\section{Taper for least energy--delay product}

A chain of inverters of growing size lets a small gate drive a large capacitance. The ratio of the sizes of successive stages, called the taper, fixes both the delay of the chain and the energy it draws from the supply. We derive the taper that minimises the product of the two, prove that it is unique, and show that it exceeds the taper of least delay.

\subsection{Premises and conventions}

The chain consists of $N$ inverters, numbered $k=0,\dots,N-1$, on a supply of voltage $V$. Stage $k$ has input capacitance $C_k$. The first capacitance $C_0$ and the load $C_L$ are fixed, and we write $C_N=C_L$. Their ratio, the electrical effort of the path, is $H=C_L/C_0>1$. The model rests on five premises.

\begin{enumerate}
\item Every stage is a scaled copy of the first. Stage $k$ has on-resistance $R_k=R_0C_0/C_k$, equal for pull-up and pull-down, and parasitic output capacitance $pC_k$, with the same $p\ge 0$ for all stages.
\item All capacitances, including the load, are linear and connected to ground. The wiring adds neither resistance nor capacitance.
\item Each stage is an ideal switch. It connects its output through $R_k$ to the supply when its input is below $V/2$, and to ground when its input is above $V/2$. There is no short-circuit current and no leakage.
\item One cycle contains one rising and one falling transition of the input, and every node is taken to have settled at a supply rail before the next transition.
\item The stages share a common taper $r=C_{k+1}/C_k$.
\end{enumerate}

The delay $D$ is the time from the crossing of $V/2$ at the input of the chain to the crossing of $V/2$ at the load. The energy $E$ is that drawn per cycle from the supply of the $N$ stages. It includes the charging of the load and excludes the charging of $C_0$, which is done by the preceding circuit.

By premise 5, $C_k=C_0r^k$ and $H=r^N$, so that $r>1$ and
\begin{equation}
N=\frac{\ln H}{\ln r}.
\label{eq:taper-N}
\end{equation}
At fixed $H$, choosing the taper is therefore the same as choosing the number of stages.

\subsection{Delay of the chain}

The output node of stage $k$ carries the parasitic capacitance of that stage and the input capacitance of the next. Its total capacitance is
\begin{equation}
K_k=C_{k+1}+pC_k .
\label{eq:taper-node}
\end{equation}
Let the stage switch to the supply at $t=0$, with its output voltage $v$ initially zero. The current through $R_k$ charges $K_k$, so that
\begin{equation}
R_kK_k\frac{dv}{dt}=V-v,
\qquad
v(t)=V\left(1-e^{-t/R_kK_k}\right).
\label{eq:taper-rc}
\end{equation}
The output reaches $V/2$ after a time $t_k=R_kK_k\ln 2$. A falling output, $v=Ve^{-t/R_kK_k}$, reaches $V/2$ after the same time. Inserting $R_k$ from premise 1 and $K_k$ from Eq.~\eqref{eq:taper-node} gives
\begin{equation}
t_k=\tau\left(\frac{C_{k+1}}{C_k}+p\right),
\qquad
\tau=R_0C_0\ln 2 .
\label{eq:taper-stage}
\end{equation}
By premise 3 the next stage switches at the moment of this crossing, so the stage delays add. With a common taper each equals $\tau(r+p)$, and Eq.~\eqref{eq:taper-N} yields
\begin{equation}
D=N\tau(r+p)=\tau\ln H\;\delta(r),
\qquad
\delta(r)=\frac{r+p}{\ln r}.
\label{eq:taper-D}
\end{equation}

\subsection{Energy per cycle}

In one cycle every output node rises once and falls once. While node $k$ rises, the supply delivers the current $(V-v)/R_k$ at voltage $V$. By Eq.~\eqref{eq:taper-rc} the energy it supplies is
\begin{equation}
E_k=\int_0^\infty \frac{V^2}{R_k}\,e^{-t/R_kK_k}\,dt=K_kV^2 .
\label{eq:taper-Ek}
\end{equation}
While the node falls, it is disconnected from the supply and draws nothing. The energy per cycle is thus $V^2$ times the sum of the node capacitances. With a common taper $K_k=(r+p)C_0r^k$, and the sum is a geometric series:
\begin{equation}
E=V^2(r+p)\,C_0\sum_{k=0}^{N-1}r^k
=V^2(r+p)\,C_0\,\frac{r^N-1}{r-1}.
\label{eq:taper-sum}
\end{equation}
Since $C_0r^N=C_L$, this becomes
\begin{equation}
E=(C_L-C_0)V^2\,\varepsilon(r),
\qquad
\varepsilon(r)=\frac{r+p}{r-1}=1+\frac{1+p}{r-1}.
\label{eq:taper-E}
\end{equation}
No term of the series has been dropped, so Eq.~\eqref{eq:taper-E} holds for every $N\ge1$. The last form shows that the energy falls strictly as the taper grows.

Multiplying Eqs.~\eqref{eq:taper-D} and \eqref{eq:taper-E} gives the energy--delay product,
\begin{equation}
ED=(C_L-C_0)V^2\tau\ln H\;\Phi(r),
\qquad
\Phi(r)=\frac{(r+p)^2}{(r-1)\ln r}.
\label{eq:taper-ED}
\end{equation}
The factor in front of $\Phi$ does not contain $r$. We first minimise $\delta$ and $\Phi$ over all real $r>1$, and then impose the condition that $N$ be a whole number.

\subsection{The taper of least delay}

Because $\delta$ is positive, its derivative has the sign of its logarithmic derivative,
\begin{equation}
\frac{d\ln\delta}{dr}=\frac{1}{r+p}-\frac{1}{r\ln r}
=\frac{1-g(r)}{r+p},
\qquad
g(r)=\frac{1+p/r}{\ln r}.
\label{eq:taper-g}
\end{equation}
For $r>1$ the numerator of $g$ is positive and non-increasing, while the denominator is positive and strictly increasing. Hence $g$ decreases strictly, from $+\infty$ as $r\to1$ to zero as $r\to\infty$. Being continuous, it takes the value 1 at a single point $r_D$. The delay falls for $r<r_D$ and rises for $r>r_D$, so $r_D$ is the taper of least delay, and it obeys
\begin{equation}
\ln r_D=1+\frac{p}{r_D}.
\label{eq:taper-rD}
\end{equation}
The substitution $r_D=e^{1+w}$ turns this into $we^w=p/e$. In terms of the principal branch $W$ of the Lambert function, defined by $W(x)e^{W(x)}=x$, the solution is
\begin{equation}
r_D=\exp\left[1+W(p/e)\right],
\label{eq:taper-lambert}
\end{equation}
which reduces to $r_D=e$ for $p=0$.

\subsection{The taper of least product}

The logarithmic derivative of the energy factor is
\begin{equation}
\frac{d\ln\varepsilon}{dr}=\frac{1}{r+p}-\frac{1}{r-1}
=-\frac{u(r)}{r+p},
\qquad
u(r)=\frac{1+p}{r-1}.
\label{eq:taper-u}
\end{equation}
Since $\ln\Phi=\ln\varepsilon+\ln\delta$, adding Eqs.~\eqref{eq:taper-g} and \eqref{eq:taper-u} gives
\begin{equation}
\frac{d\ln\Phi}{dr}
=\frac{2}{r+p}-\frac{1}{r-1}-\frac{1}{r\ln r}
=\frac{1-g(r)-u(r)}{r+p}.
\label{eq:taper-dPhi}
\end{equation}
Like $g$, the function $u$ is continuous and decreases strictly from $+\infty$ to zero on $r>1$. The same is then true of $g+u$, which equals 1 at a single point $r_*$. The derivative in Eq.~\eqref{eq:taper-dPhi} is negative below this point and positive above it. The product therefore has a unique minimum, at the root of
\begin{equation}
\boxed{\;\frac{2}{r_*+p}=\frac{1}{r_*-1}+\frac{1}{r_*\ln r_*}\;}
\label{eq:taper-result}
\end{equation}
At this taper a small increase of $r$ lowers the energy and raises the delay by equal fractions, to first order.

To compare the two tapers, write Eq.~\eqref{eq:taper-result} as $g(r_*)+u(r_*)=1$. Because $u$ is positive,
\begin{equation}
g(r_*)=1-u(r_*)<1=g(r_D).
\label{eq:taper-compare}
\end{equation}
Since $g$ is strictly decreasing, it follows that
\begin{equation}
r_*>r_D\qquad\text{for every }p\ge0 .
\label{eq:taper-order}
\end{equation}
The taper of least product exceeds the taper of least delay.

Equation~\eqref{eq:taper-result} contains no parameter other than $p$, so $r_*$ is independent of the load, the supply voltage and the time constant $\tau$. Raising $p$ raises both $g$ and $u$ at every fixed $r$, which moves the point where their sum equals 1 to larger $r$. Thus $r_*$ increases with $p$.

\subsection{A whole number of stages}

A chain of $N$ stages has the taper $r_N=H^{1/N}$, whereas the two optima correspond to the real numbers
\begin{equation}
N_*=\frac{\ln H}{\ln r_*},
\qquad
N_D=\frac{\ln H}{\ln r_D},
\label{eq:taper-counts}
\end{equation}
with $N_*<N_D$ by Eq.~\eqref{eq:taper-order}. The taper $r_N$ decreases strictly with $N$, and $\Phi$ increases on moving away from $r_*$ in either direction. The best whole number is consequently one of the two integers that bracket $N_*$, and evaluating $\Phi$ at both decides between them. If $N_*\le1$, a single stage is best. The same argument applies to the delay and $N_D$.

For the selected $N$ we have $|N_*-N|<1$, and therefore
\begin{equation}
\left|\frac{\ln r_N}{\ln r_*}-1\right|=\frac{|N_*-N|}{N}<\frac{1}{N}.
\label{eq:taper-round}
\end{equation}
In a long chain, $H\to\infty$, the best realisable taper thus tends to the root of Eq.~\eqref{eq:taper-result}.

\subsection{Role of the energy convention and of the common taper}

The result depends on counting the energy of the load. The energy that charges the inverters' own input and parasitic capacitances is
\begin{equation}
E_{\mathrm{inv}}=(1+p)V^2\sum_{k=0}^{N-1}C_k=(C_L-C_0)V^2\,u(r).
\label{eq:taper-Einv}
\end{equation}
The product $E_{\mathrm{inv}}D$ is proportional to $\varepsilon(r)/\ln r$, a product of two positive decreasing functions. It has no stationary point, and minimising it would select a single stage for any load.

The minimum at $r_*$ is also a minimum within the family of premise 5. For $N\ge2$, let one interior capacitance $C_k$, with $1\le k\le N-1$, vary by itself. Summing Eqs.~\eqref{eq:taper-stage} and \eqref{eq:taper-Ek} over the stages and differentiating gives
\begin{equation}
\frac{\partial D}{\partial C_k}=\tau\left(\frac{1}{C_{k-1}}-\frac{C_{k+1}}{C_k^2}\right),
\qquad
\frac{\partial E}{\partial C_k}=(1+p)V^2 .
\label{eq:taper-partial}
\end{equation}
The first derivative vanishes at a common taper, so there $\partial(ED)/\partial C_k=(1+p)V^2D>0$. If premise 5 is lifted, slightly shrinking an interior stage lowers the product further.

\subsection{Illustration: gate driver for a converter switch}

Consider a driver for the switch of an on-chip converter, whose gate is treated as a linear load $C_L=100$~pF, with $p=0.8$. For the model we assume a first-stage capacitance $C_0=20$~fF, a time constant $\tau=10$~ps and a supply $V=1.8$~V. The electrical effort is then $H=5000$.

Equations~\eqref{eq:taper-lambert} and \eqref{eq:taper-result} give
\begin{equation}
r_D=3.43,
\qquad
r_*=5.95.
\end{equation}
Moving from $r_D$ to $r_*$ multiplies the delay by 1.10, the energy by 0.784 and their product by 0.864. These figures follow from $p$ and do not involve the assumed parameters.

Compared with the delay, which is least at $r_D$, the product has its minimum at the larger taper $r_*$, because the energy keeps falling as the taper grows. The figure shows $D$, $E$ and $ED$ against $r$ for $p=0.8$ and fixed $H$, with $N$ treated as a real number and each quantity divided by its value at $r_D$. Between the two marked tapers the fractional fall of the energy outweighs the fractional rise of the delay, while beyond $r_*$ the delay prevails and the product climbs slowly.

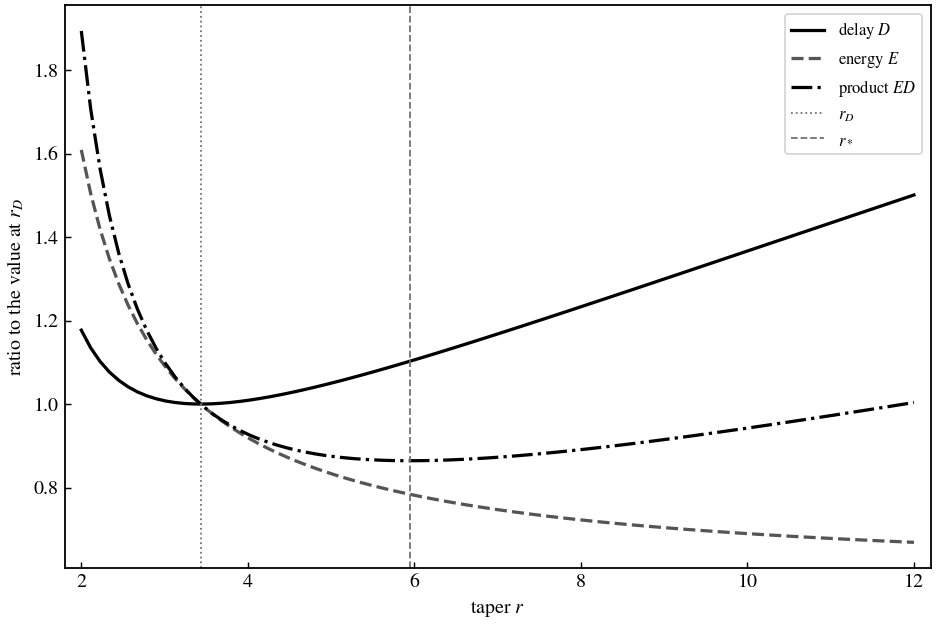

For the assumed first stage, Eq.~\eqref{eq:taper-counts} gives $N_*=4.78$ and $N_D=6.91$. The candidates are therefore 4 or 5 stages for least product, and 6 or 7 stages for least delay. Equations~\eqref{eq:taper-D} and \eqref{eq:taper-E} give the following values for the model.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $r_N$ & $D$ (ps) & $E$ (pJ) & $ED$ (pJ\,ns) \\
\hline
4 & 8.41 & 368 & 403 & 148 \\
5 & 5.49 & 315 & 454 & 143 \\
6 & 4.14 & 296 & 510 & 151 \\
7 & 3.38 & 292 & 569 & 166 \\
\hline
\end{tabular}
\end{center}

The fastest chain has seven stages, and the chain of least product has five. Both counts are odd, so both drivers invert. In either one the load takes $C_LV^2=324$~pJ per cycle, and the saving arises in the inverters: their summed input capacitance, $(C_L-C_0)/(r_N-1)$, falls from 42.1~pF to 22.3~pF. Compared with the seven-stage driver, the five-stage driver of taper 5.49 has a delay longer by 7.6\%, draws 20\% less energy per cycle, and has an energy--delay product lower by 14\%.